Contact relation in a double-gate fin: limits and scaling

I take a long undoped body, 0 ≤ x ≤ t, of permittivity ε, between charge-free oxides of capacitance C per area. Its charge consists of classical equilibrium electrons of density n = n₀exp(qψ/kT), where ψ is the potential and q the elementary charge. Subscripts 1 and 2 mark x = 0 and x = t. With E = −ψ′, Poisson's equation εE′ = −qn and kTn′ = −qnE make εE²/2 − kTn constant. Hence, for any two biases,

ε(E₁² − E₂²)/2 = kT(n₁ − n₂).

Choosing gate voltages with zero work-function offset, I have εE₁ = C(V₁ − ψ₁) and εE₂ = C(ψ₂ − V₂).

Dimensional analysis

I set ξ = x/t, f = qEt/kT and ν = n/n*, with n* = εkT/(qt)². Then df/dξ = −ν and d(ln ν)/dξ = −f. Three groups remain, r = ε/(Ct) and gᵢ = qVᵢ/kT + ln(n₀/n*):

g₁ = ln ν₁ + rf₁,  g₂ = ln ν₂ − rf₂.

For sheet density N, Gauss's law gives s = N/(n*t) = f₁ − f₂. With m = (f₁ + f₂)/2, the contact relation becomes

ν₁ − ν₂ = sm.

Field

For s ≪ 1, f stays within s/2 of m, so ν ≈ ν₁exp(−mξ) and ν₁/s ≈ m/[1 − exp(−m)]. Expanding,

|m| ≪ 1: ν₁/s ≈ 1 + m/2 + m²/12,
m ≫ 1: ν₁/s ≈ m[1 + exp(−m)].

Uniform filling crosses over to a surface layer at m = 1.

Oxide

Still for s ≪ 1, subtracting the gate conditions gives m = Δ/(1 + 2r), with Δ = g₁ − g₂. Thus

r ≪ 1/2: m ≈ Δ(1 − 2r),
r ≫ 1/2: m ≈ (Δ/2r)[1 − 1/(2r)].

Body and oxides share the voltage equally at t = 2ε/C.

Charge

Now I allow any s and take f₂ ≫ 1. Since f ≥ f₂ throughout, ν₂/ν₁ < exp(−f₂), which bounds the relative error of ν₁ ≈ s(f₂ + s/2). The regimes are

s ≪ 2f₂: ν₁ ≈ sf₂[1 + s/(2f₂)],
s ≫ 2f₂: ν₁ ≈ (s²/2)(1 + 2f₂/s).

The leading terms, n₁ ≈ qNE₂/kT and n₁ ≈ q²N²/(2εkT), contain no t and cross at N = 2εE₂/q.

Bias

The first gate condition now reads g₁ ≈ ln[s(f₂ + s/2)] + r(f₂ + s). Holding f₂ fixed, I find dg₁/ds = 1/s + 1/(2f₂ + s) + r. With s₀ = exp(g₁ − rf₂)/f₂,

s → 0: s ≈ s₀[1 − (r + 1/(2f₂))s₀],
s → ∞: ds/dg₁ ≈ (1/r)[1 − 2/(rs)].

Exponential charging turns linear where r equals the other two terms of dg₁/ds together, between rs = 1 and 2.

Numbers

My silicon fin has V₁ = 1 V, V₂ = 0 V, T = 300 K and relative permittivity 11.7 (compiled value, Ioffe Institute). I assume t = 10 nm, n₀ = 10¹⁰ cm⁻³ and 2 nm oxides of relative permittivity 3.9, so the results are the model's. Then n* = 1.67 × 10¹⁷ cm⁻³ and r = 0.600. The weak-charge crossovers lie at a field of 2.59 mV/nm and a thickness of 12 nm.

The equations are solved by f = b coth(a + bξ/2) and ν = b²/[2 sinh²(a + bξ/2)]. The gate conditions fix a = 0.536 and b = 13.4, giving

E₁ = 70.7 mV/nm, n₁ = 4.74 × 10¹⁹ cm⁻³,
E₂ = 34.6 mV/nm, n₂ = 3.11 × 10¹³ cm⁻³,
N = 2.33 × 10¹² cm⁻².

Both sides of the contact relation equal 0.197 MPa. With rs = 8.36, the fin is past the crossover to linear charging. With s/(2f₂) = 0.52, it lies below the charge crossover: the term qNE₂/kT supplies about two thirds of n₁, and the quadratic term about one third.

The density ν₁ bends from linear to quadratic growth as s passes 2f₂ = 26.8, where the two terms contribute equally. The logarithmic plot shows ν₁ ≈ s(f₂ + s/2) and each term alone, with f₂ held at the fin's value of 13.4. The fin, at s = 13.9, already lies within the bend, where neither term alone is accurate.

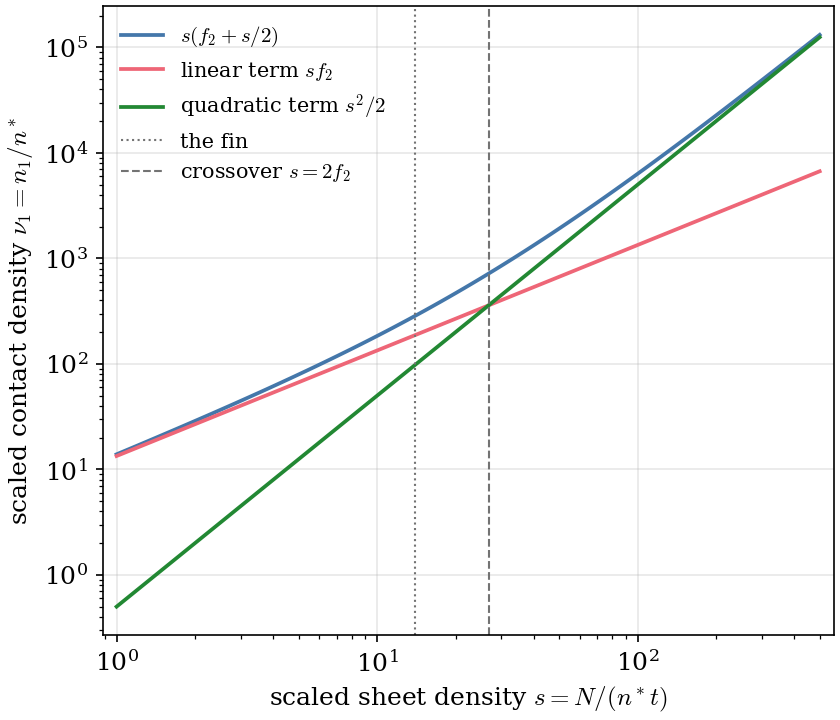

